The blue-yellow crossing isn't where the dominant defect changes from $D^{3+}$ to $A^{2-}$, as you read it. Follow that Fermi level straight down: a third line lies below both.

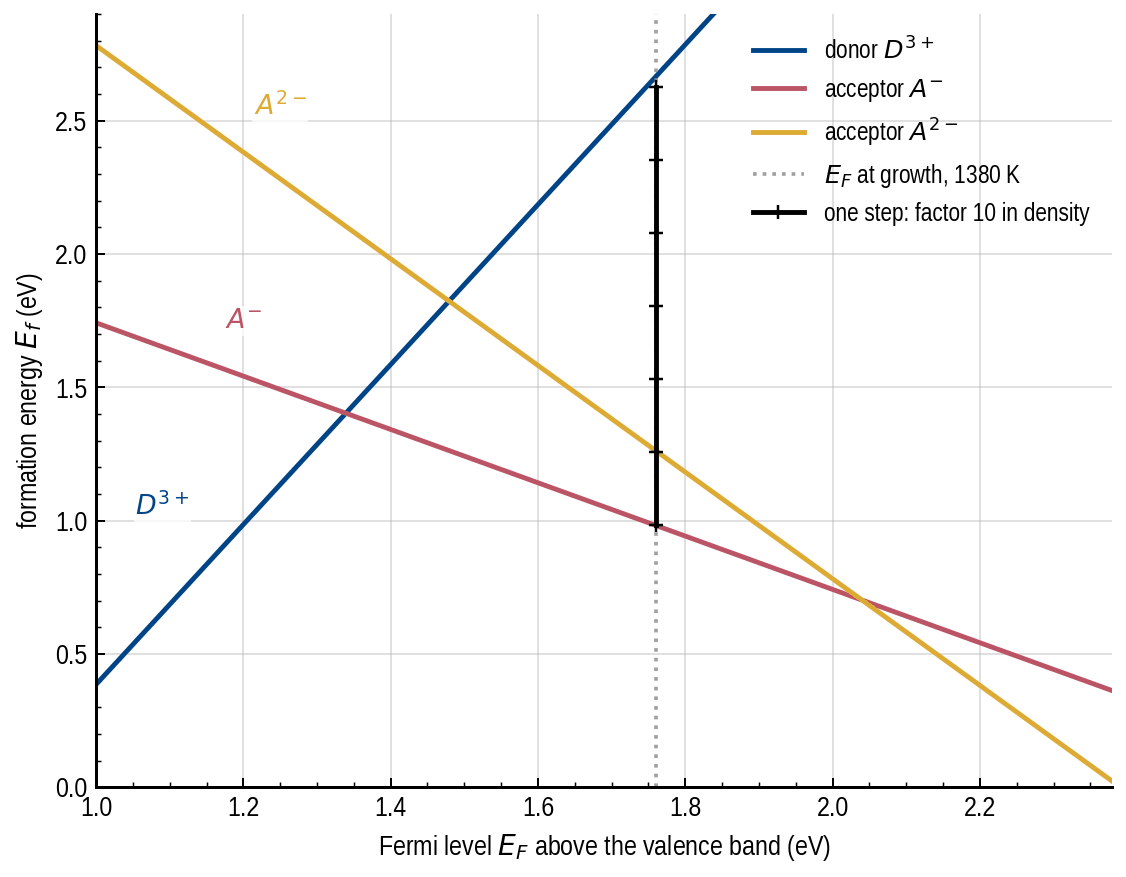

Trace the lowest line from left to right instead. In this model crystal, with bands close to those of GaN, each defect has its own range:

- **$D^{3+}$** is the most abundant up to the blue-red crossing.
- **$A^-$** leads from there to the red-yellow crossing, a range that includes the growth condition.
- **$A^{2-}$** leads beyond that, since its energy falls twice as steeply as that of $A^-$.

For the margin at growth, count the black steps between red and yellow. That gives the density ratio directly, because the model gives both states equal site densities and degeneracies. $A^{2-}$ is clearly the minority, yet it holds about a fifth as much charge as $A^-$, because each one counts twice.

So if you care about compensation, the handover comes earlier. The two charges are equal when yellow is still $k_BT\ln 2 \approx 0.08$ eV above red. As the gap closes by 1 eV per eV of Fermi level, at 1380 K that happens 0.08 eV to the left of their crossing, near 1.96 eV.

The calculation behind this took 0.09 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
